# Avalanche breakdown of a boron-doped diamond drift layer

## Problem

A planar, abrupt n⁺–p junction has a p-type drift layer of boron-doped diamond at 300 K. The n⁺ region occupies $x<0$ and the drift layer $x>0$. Under reverse bias the drift layer is depleted from $x=0$ to $x=W$. Impact ionisation in the field $E$ is described by an effective coefficient of the assumed form

$$\alpha_{\mathrm{eff}}(E)=A E^{n}=\alpha_0\left(\frac{E}{E_0}\right)^{n},\qquad A=\frac{\alpha_0}{E_0^{\,n}} .$$

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Ionised acceptor density in the depleted layer | $N$ | 10¹⁶ cm⁻³ | given |
| Static dielectric constant of diamond | $\varepsilon_r$ | 5.7 | compiled value (Ioffe Institute) |
| Exponent of the power law | $n$ | 7 | assumed |
| Reference field | $E_0$ | 5 MV/cm | assumed |
| Effective coefficient at $E_0$ | $\alpha_0$ | 10⁴ cm⁻¹ | assumed |
| Built-in potential | $V_{\mathrm{bi}}$ | 5 V | assumed |

The elementary charge is $q$ = 1.602 × 10⁻¹⁹ C, the vacuum permittivity is $\varepsilon_0$ = 8.854 × 10⁻¹⁴ C/(V cm), and $\varepsilon=\varepsilon_r\varepsilon_0$. Every result that rests on the assumed parameters is a result of this model, not a measured property of diamond.

Use the following premises.

1. The junction is one-dimensional and one-sided: the depletion width on the n⁺ side, the voltage across it and the ionisation in it are set to zero.
2. The space charge is $-qN$ for $0<x<W$ and zero for $x>W$. The charge of the moving carriers is left out, and the neutral regions carry no voltage drop. In parts (a) to (e) the drift layer is thicker than $W$.
3. The state is steady. Carriers cross the depleted layer by drift, and impact ionisation is the sole process that changes their number there. An electron current density $J_0$ enters at $x=W$, and no holes enter at $x=0$.
4. The ionisation coefficients $\alpha_e$ of electrons and $\alpha_h$ of holes, each the number of pairs created per carrier and unit path length, are functions of the local field. Their ratio $k=\alpha_h/\alpha_e$ is a positive constant.

The symbol $V$ denotes the total potential drop across the depleted layer, $V=V_R+V_{\mathrm{bi}}$, where $V_R$ is the applied reverse voltage. The breakdown voltage $BV$ is the value of $V$ at which the current multiplication diverges. The critical field $E_c$ is the peak field at that voltage in a layer thicker than $W$.

**(a)** Find the field profile, and express $W$ and $V$ through the peak field $E_m$.

**(b)** Derive the multiplication factor $M=J/J_0$, where $J$ is the total current density. Show how $\alpha_{\mathrm{eff}}$ must be defined for the breakdown condition to read $\int_0^W\alpha_{\mathrm{eff}}\,dx=1$.

**(c)** Derive $E_c$, the depletion width $W_c$ at breakdown and $BV$, and evaluate them.

**(d)** Find how these three quantities scale with $N$. Evaluate them at 10¹⁵ cm⁻³ and 10¹⁷ cm⁻³, and find the doping and the least thickness for $BV$ = 10 kV. How do $E_c$ and $BV$ change if $A$ is doubled?

**(e)** At the original doping, find $M$ at $V/BV$ = 0.9, for $k=1$ and for an assumed $k$ = 2. Find the width of the zone next to the junction that supplies the fraction $f$ = 0.9 of the ionisation integral.

**(f)** The drift layer, with the original doping, is now made $d$ = 5 µm thick and ends on a p⁺ region, in which the voltage drop and the ionisation are set to zero. Find the breakdown voltage.

## Solution

### (a) Field and voltage

The field points from the positive donors of the n⁺ side to the negative acceptors, that is, along $+x$. We count $E$ positive in this direction. Gauss's law in the depleted layer is

$$\frac{dE}{dx}=-\frac{qN}{\varepsilon}\equiv -S ,$$

where $S$ is the magnitude of the field gradient. The field vanishes at the edge of the neutral region, $E(W)=0$, so the profile is a triangle with its peak at the junction:

$$E(x)=E_m-Sx,\qquad W=\frac{E_m}{S}=\frac{\varepsilon E_m}{qN}. \tag{1}$$

The potential drop is the area of this triangle:

$$V=\int_0^W E\,dx=\frac{E_mW}{2}=\frac{\varepsilon E_m^2}{2qN}. \tag{2}$$

With the data, $\varepsilon$ = 5.047 × 10⁻¹³ C/(V cm) and $qN$ = 0.001602 C/cm³. Their quotient is

$S$ = (0.001602 C/cm³) / (5.047 × 10⁻¹³ C/(V cm)) = **3.175 × 10⁹ V/cm²**.

### (b) Multiplication and the breakdown condition

Holes drift along $+x$ and electrons along $-x$, so both conventional current densities, $J_h$ and $J_e$, are positive along $+x$. The particle fluxes have magnitudes $J_h/q$ and $J_e/q$, and pairs are created at the rate $(\alpha_eJ_e+\alpha_hJ_h)/q$ per unit volume. The steady continuity equations are therefore

$$\frac{dJ_h}{dx}=\alpha_eJ_e+\alpha_hJ_h=-\frac{dJ_e}{dx}.$$

The sum $J=J_e+J_h$ is thus independent of $x$. Substituting $J_e=J-J_h$ and $\alpha_h=k\alpha_e$ gives

$$\frac{dJ_h}{dx}=\alpha_e\left[J+(k-1)J_h\right].$$

Introduce the dimensionless variable $u(x)=\int_0^x\alpha_e\,dx'$. The equation becomes $dJ_h/du=J+(k-1)J_h$, which is linear with constant coefficients. For $k\neq1$, its solution with $J_h=0$ at $u=0$ is

$$J_h=J\,\frac{e^{(k-1)u}-1}{k-1}.$$

At $x=W$ the electron current density is $J_0$, so $J_h(W)=J-J_0$. Dividing by $J$ and writing $U=u(W)$, we obtain

$$1-\frac1M=\frac{e^{(k-1)U}-1}{k-1}. \tag{3}$$

The factor $M$ diverges when the right side reaches 1, that is, when $e^{(k-1)U}=k$, or $U(k-1)/\ln k=1$. This takes the required form if the effective coefficient is the logarithmic mean of the two coefficients:

$$\alpha_{\mathrm{eff}}=\alpha_e\,\frac{k-1}{\ln k}=\frac{\alpha_h-\alpha_e}{\ln(\alpha_h/\alpha_e)},\qquad I\equiv\int_0^W\alpha_{\mathrm{eff}}\,dx . \tag{4}$$

With this definition of the ionisation integral $I$, we have $(k-1)U=I\ln k$, and equation (3) gives

$$M=\frac{k-1}{k-k^{I}},\qquad M\to\frac{1}{1-I}\quad\text{for }k\to1 . \tag{5}$$

In the limit $k\to1$ the effective coefficient equals the common value of $\alpha_e$ and $\alpha_h$. For every positive $k$, the factor $M$ rises from 1 at $I=0$ and diverges as $I$ approaches 1. The breakdown condition is

$$I=1 . \tag{6}$$

### (c) Critical field, width and breakdown voltage

By equation (1), $dx=-dE/S$, and the field runs from $E_m$ at the junction to zero at $x=W$. The ionisation integral for the power law is then

$$I=\frac{A}{S}\int_0^{E_m}E^{n}\,dE=\frac{A\,E_m^{\,n+1}}{(n+1)S}. \tag{7}$$

Setting $I=1$ and $E_m=E_c$, and restoring $S=qN/\varepsilon$, gives the critical field. The width and the voltage follow from equations (1) and (2):

$$\boxed{E_c=\left[\frac{(n+1)\,qN}{\varepsilon A}\right]^{1/(n+1)},\qquad W_c=\frac{\varepsilon E_c}{qN},\qquad BV=\frac{\varepsilon E_c^2}{2qN}} \tag{8}$$

The assumed parameters correspond to $A$ = 1.28 × 10⁻⁴³ cm⁶ V⁻⁷. For $n=7$ the bracket in equation (8) has the unit (V cm⁻²)/(cm⁶ V⁻⁷) = (V/cm)⁸, so its eighth root is a field. For the evaluation, insert $A=\alpha_0/E_0^{\,n}$, which makes the bracket a pure number:

$$E_c=E_0\,B^{1/(n+1)},\qquad B=\frac{(n+1)S}{\alpha_0E_0}.$$

The steps are:

- $B$ = 8 × (3.175 × 10⁹ V/cm²) / [(10⁴ cm⁻¹)(5.00 × 10⁶ V/cm)] = 0.5079, whose eighth root is 0.9188.
- $E_c$ = 0.9188 × 5 MV/cm = **4.59 MV/cm**.
- $W_c=E_c/S$ = (4.594 × 10⁶ V/cm) / (3.175 × 10⁹ V/cm²) = 0.001447 cm = **14.5 µm**.
- $BV=E_cW_c/2$ = (4.594 × 10⁶ V/cm)(0.001447 cm)/2 = **3324 V**.

The applied reverse voltage at breakdown is $BV-V_{\mathrm{bi}}$ = 3319 V.

As a check, equation (7) can be written $I=\alpha_{\mathrm{eff}}(E_m)\,W/(n+1)$, so at breakdown the product $\alpha_{\mathrm{eff}}(E_c)\,W_c$ must equal $n+1=8$. The coefficient at the critical field is 5528 cm⁻¹, and multiplying by 0.001447 cm gives 8, as required.

### (d) Dependence on doping

Inserting the critical field into the expression for $BV$ in equation (8) gives

$$BV=\frac12\left(\frac{n+1}{A}\right)^{2/(n+1)}\left(\frac{\varepsilon}{qN}\right)^{(n-1)/(n+1)}. \tag{9}$$

At fixed $A$, $n$ and $\varepsilon$, the three quantities therefore scale as

$$E_c\propto N^{1/(n+1)},\qquad W_c\propto N^{-n/(n+1)},\qquad BV\propto N^{-(n-1)/(n+1)} .$$

For $n=7$ these laws are

$$E_c\propto N^{1/8},\qquad W_c\propto N^{-7/8},\qquad BV\propto N^{-3/4}. \tag{10}$$

A tenfold increase in doping multiplies $E_c$ by 1.33, $W_c$ by 0.133 and $BV$ by 0.178. Scaling the results of part (c) gives the following values.

| $N$ (cm⁻³) | $E_c$ (MV/cm) | $W_c$ (µm) | $BV$ (kV) |
|---|---|---|---|
| 10¹⁵ | 3.45 | 109 | 18.7 |
| 10¹⁶ | 4.59 | 14.5 | 3.32 |
| 10¹⁷ | 6.13 | 1.93 | 0.591 |

The critical field rises with doping because the depleted layer becomes thinner. The condition $\alpha_{\mathrm{eff}}(E_c)\,W_c=n+1$ then demands a larger coefficient at the junction, and hence a larger field. Holding $E_c$ at its value from part (c) would give $BV\propto1/N$ and, for the last row, 332 V, which is below the 591 V of the power law.

Compared with the estimate that holds $E_c$ at 4.59 MV/cm, the breakdown voltage of equation (9) falls more slowly with doping, as the plot shows for a layer thicker than $W_c$ with $n$ = 7 and $A$ fixed. On logarithmic axes the two are straight lines, of slope $-1$ for the estimate and $-3/4$ for equation (9), which cross at the original doping of 10¹⁶ cm⁻³. A fixed critical field thus overestimates the model's $BV$ at lower doping and underestimates it at higher doping.

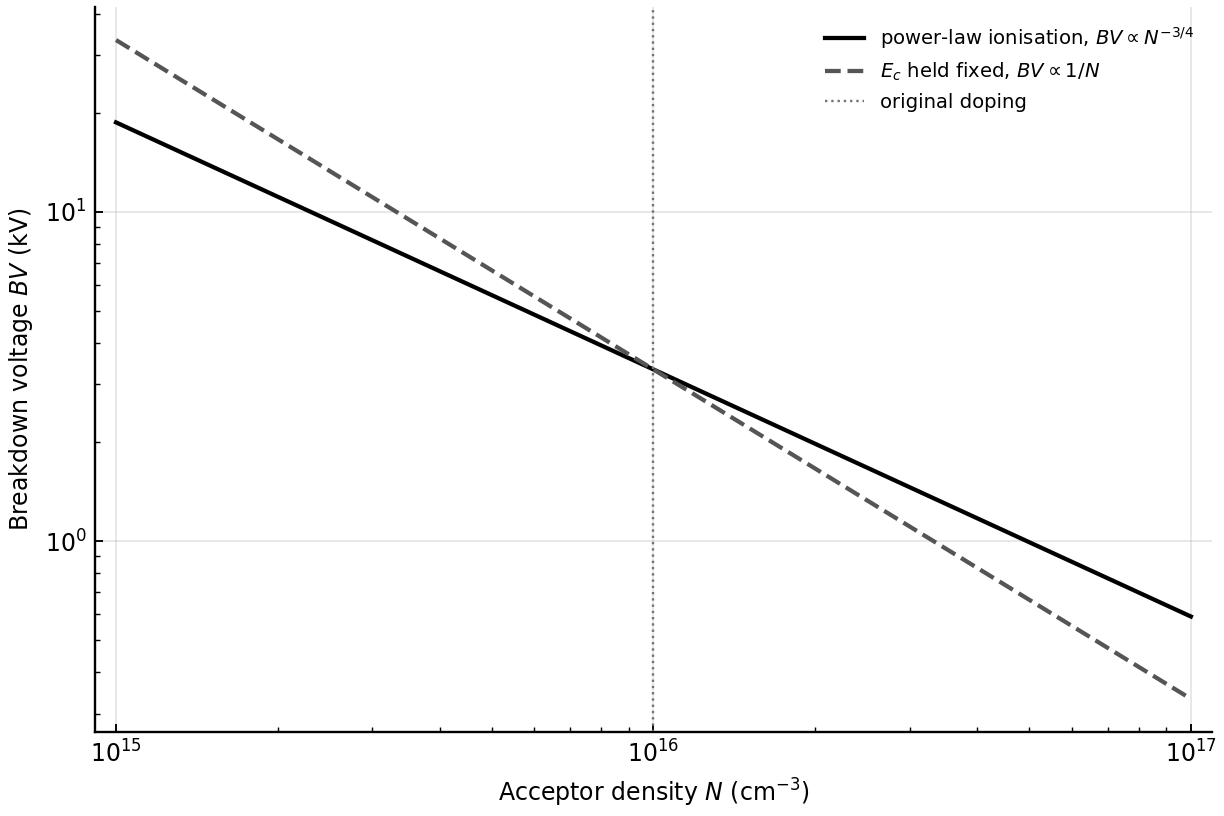

For the target voltage $BV^*$ = 10 kV, invert equation (10):

$$N^*=N\left(\frac{BV}{BV^*}\right)^{4/3},\qquad W_c^*=W_c\left(\frac{N}{N^*}\right)^{7/8}.$$

With $BV/BV^*$ = 0.3324, the doping is $N^*$ = **2.30 × 10¹⁵ cm⁻³**. The least thickness that contains the whole triangular field profile at this doping is $W_c^*$ = **52.3 µm**.

At fixed doping, equations (8) and (9) give $E_c\propto A^{-1/8}$ and $BV\propto A^{-1/4}$ for $n=7$. Doubling $A$ multiplies $E_c$ by 0.917 and $BV$ by 0.841. At the original doping the breakdown voltage falls to 2.80 kV.

### (e) Multiplication below breakdown and the ionising zone

Equation (7) shows that $I\propto E_m^{\,n+1}$ at fixed doping, and equation (2) that $V\propto E_m^2$. Since $I=1$ at breakdown,

$$I=\left(\frac{E_m}{E_c}\right)^{n+1}=\left(\frac{V}{BV}\right)^{(n+1)/2}. \tag{11}$$

For $n=7$ the exponent of the voltage ratio is 4. At $V/BV$ = 0.9, that is, at $V$ = 2992 V, the integral is $I$ = 0.6561. Equation (5) then gives:

- For $k=1$: $M$ = 1/(1 − 0.6561) = **2.91**.
- For $k$ = 2: $k^I$ = 1.576, and $M$ = (2 − 1)/(2 − 1.576) = **2.36**.

The two cases share the same $\alpha_{\mathrm{eff}}$ and hence the same breakdown voltage, but their multiplication below breakdown differs.

To locate the ionisation, write the field as $E=E_m(1-x/W)$. The share of $I$ that comes from the interval between $0$ and $x$ is

$$\frac{\int_0^x(1-x'/W)^n\,dx'}{\int_0^W(1-x'/W)^n\,dx'}=1-\left(1-\frac{x}{W}\right)^{n+1}.$$

Setting this share equal to $f$ gives the width of the zone:

$$x_f=W\left[1-(1-f)^{1/(n+1)}\right]. \tag{12}$$

For $f$ = 0.9 the bracket is 0.250. At breakdown, therefore, $x_f$ = 0.250 × 14.5 µm = **3.62 µm**. About a quarter of the depleted layer supplies this share of the integral.

### (f) Layer thinner than the depletion width at breakdown

Since $d<W_c$, the depleted region reaches the p⁺ region before breakdown. By equations (1) and (2) it does so at $V=Sd^2/2$ = 397 V. At higher voltage the field keeps the gradient $-S$ and forms a trapezoid, falling from $E_m$ at $x=0$ to $E_m-Sd$ at $x=d$.

The derivation in part (b) made no use of the shape of the field, so equation (6) holds with $d$ in place of $W$:

$$\frac{A}{S}\int_{E_m-Sd}^{E_m}E^n\,dE=\frac{A\left[E_m^{\,n+1}-(E_m-Sd)^{n+1}\right]}{(n+1)S}=1 .$$

Define $y=E_m/E_c$ and $\delta=d/W_c=Sd/E_c$, with $E_c$ and $W_c$ from part (c). Because $E_c^{\,n+1}=(n+1)S/A$, the condition becomes

$$y^{n+1}-(y-\delta)^{n+1}=1 . \tag{13}$$

For $y\ge\delta$ the left side increases with $y$ without bound, and at $y=1$ it is less than 1. There is thus one root in this range, and it lies above 1.

Here $\delta$ = (5 µm)/(14.47 µm) = 0.3455. Rearranging equation (13) as $y=[1+(y-\delta)^8]^{1/8}$ and iterating from $y=1$ gives 1.00415 and then 1.00436. The root is $y$ = 1.00437. The field at breakdown is therefore 4.61 MV/cm at the junction and 3.03 MV/cm at the far end of the layer.

The breakdown voltage of this punch-through layer is the area of the trapezoid:

$$BV_{\mathrm{PT}}=E_md-\frac{Sd^2}{2}=BV\left(2y\delta-\delta^2\right). \tag{14}$$

Numerically, $BV_{\mathrm{PT}}$ = 3324 V × 0.5747 = **1910 V**, which corresponds to an applied reverse voltage of 1905 V.

The thin layer of the model thus holds 57.5 % of the voltage of the thick layer in 34.6 % of its depletion width. Its mean field at breakdown is $BV_{\mathrm{PT}}/d$ = 3.82 MV/cm, which exceeds the mean field $E_c/2$ = 2.30 MV/cm of the triangular profile.